# Diffusion error of the transpiration method at low flow

## Model

Carrier gas saturated with vapour at pressure $p_{\rm eq}$ leaves through a capillary of length $L$, diameter $d$ and cross section $A=\pi d^2/4$. The molar vapour loss rate $\dot n$ defines the apparent pressure $p_{\rm app}=\dot nRT/F$, where $F$ is the volume flow at capillary temperature $T$ and total pressure $P$.

Assume steady state, ideal gases, uniform $T$ and $P$, dilute vapour ($p_{\rm eq}\ll P$), constant diffusivity $D$, no wall deposition, and one-dimensional transport at uniform velocity $v=F/A$. The concentration is $c_0=p_{\rm eq}/RT$ at the entrance, $x=0$, and zero at $x=L$, where vapour is removed.

**Predict: how many dimensionless groups control the error?**

The constant flux $J=\dot n/A$ obeys

$$J=vc-D\frac{dc}{dx}.$$

By linearity, $c_0$ cancels from $p_{\rm app}/p_{\rm eq}=J/(vc_0)$. The remaining $v$, $L$ and $D$ form one group, the Péclet number

$$\mathrm{Pe}=\frac{vL}{D}=\frac{FL}{DA}.$$

Multiplying the flux equation by $e^{-vx/D}$ and integrating along the capillary gives $J(1-e^{-\mathrm{Pe}})/v=c_0$, so

$$\boxed{p_{\rm app}=\frac{p_{\rm eq}}{1-e^{-\mathrm{Pe}}}}$$

The relative error $\varepsilon=p_{\rm app}/p_{\rm eq}-1=1/(e^{\mathrm{Pe}}-1)$ is positive.

## Two limits

**Predict: does the loss stop when the flow stops?**

For $\mathrm{Pe}\ll1$, expanding the exponential gives

$$\frac{p_{\rm app}}{p_{\rm eq}}=\frac1{\mathrm{Pe}}+\frac12+\frac{\mathrm{Pe}}{12}+\dots,\qquad \dot n=\frac{DAc_0}{L}+\frac{Fc_0}{2}+\dots$$

Diffusion sustains a finite loss, so $p_{\rm app}$ diverges as $1/F$. The first correction is half of $Fc_0$ because the linear zero-flow profile has mean concentration $c_0/2$.

**Predict: at high flow, does the error fall as $1/F$?**

For $\mathrm{Pe}\gg1$, the geometric series gives an exponential decay:

$$\varepsilon=e^{-\mathrm{Pe}}+e^{-2\mathrm{Pe}}+\dots$$

The profile

$$c(x)=c_0\,\frac{1-e^{-v(L-x)/D}}{1-e^{-\mathrm{Pe}}}$$

drops within an exit layer of thickness $D/v$, leaving an exponentially small gradient at the entrance.

## Crossover and scaling

The leading asymptotes of $p_{\rm app}/p_{\rm eq}$, $1/\mathrm{Pe}$ and $1$, cross at $\mathrm{Pe}=1$, that is, at $F_c=DA/L$. There the ratio is 1.58. Keeping $\varepsilon\le\delta$ requires

$$F\ge F_\delta=F_c\ln(1+1/\delta).$$

The crossover between the two limits appears in the logarithmic plot of $p_{\rm app}/p_{\rm eq}$ against $\mathrm{Pe}=F/F_c$, a single curve for every capillary and gas in this model. The full result lies above both leading asymptotes: it approaches $1/\mathrm{Pe}$ at low flow, is still 1.58 where they cross, and settles quickly to $1$ beyond. Adding the first correction, $1/2$, to the diffusive limit gives a close approximation up to about $\mathrm{Pe}=1$.

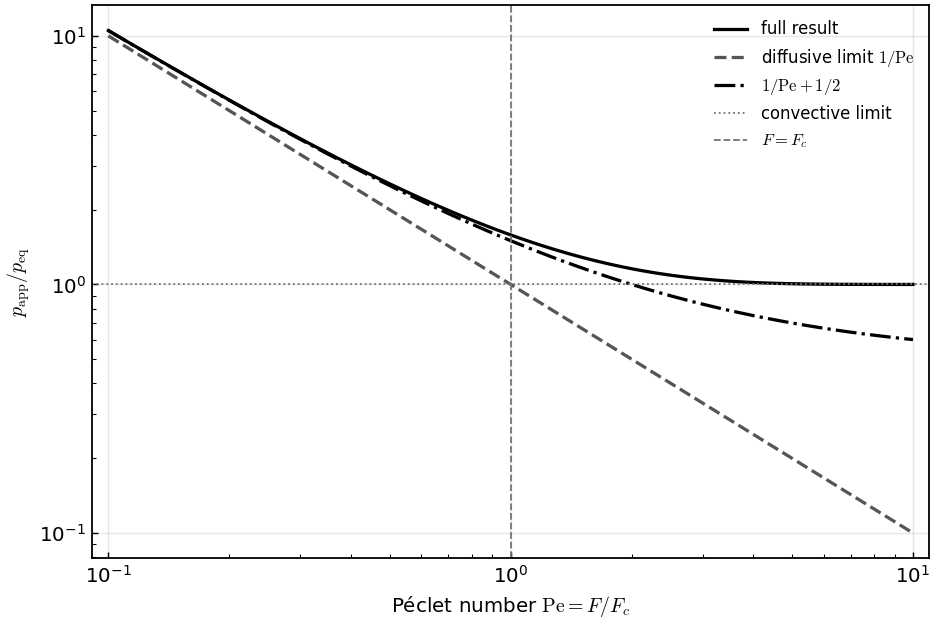

**Predict: does raising $P$ help at fixed molar carrier flow $\dot n_c$?**

Take the first Chapman–Enskog approximation for hard spheres of collision diameter $\sigma$ and reduced mass $\mu$:

$$D=\frac{3k_BT}{8P\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu}}.$$

With $F=\dot n_cRT/P$, pressure cancels:

$$\mathrm{Pe}\propto\frac{\dot n_cL}{d^2\sqrt T}.$$

Short, wide or hot capillaries therefore move toward the diffusive limit; long, narrow or cool ones toward the convective limit. Halving $d$ quadruples $\mathrm{Pe}$.

## Zinc vapour in argon

Take $T=$ 800 K, $P=$ 100 kPa, $L=$ 20 mm, $d=$ 1 mm, and masses of 65.38 amu for zinc and 39.95 amu for argon. With an assumed $\sigma=$ 0.3 nm, the model gives $D=$ 0.951 cm²/s and $F_c=$ 3.73 mm³/s.

| $F$ (mm³/s) | $\mathrm{Pe}$ | $p_{\rm app}/p_{\rm eq}$ |
|---|---|---|
| 1 | 0.268 | 4.256 |
| 5 | 1.34 | 1.355 |
| 20 | 5.36 | 1.005 |

**Predict: does a tenfold tighter tolerance need tenfold flow?**

The dependence is logarithmic: $\delta=$ 0.01 requires 17.2 mm³/s, while $\delta=$ 0.001 requires 25.8 mm³/s, a factor of 1.50 more.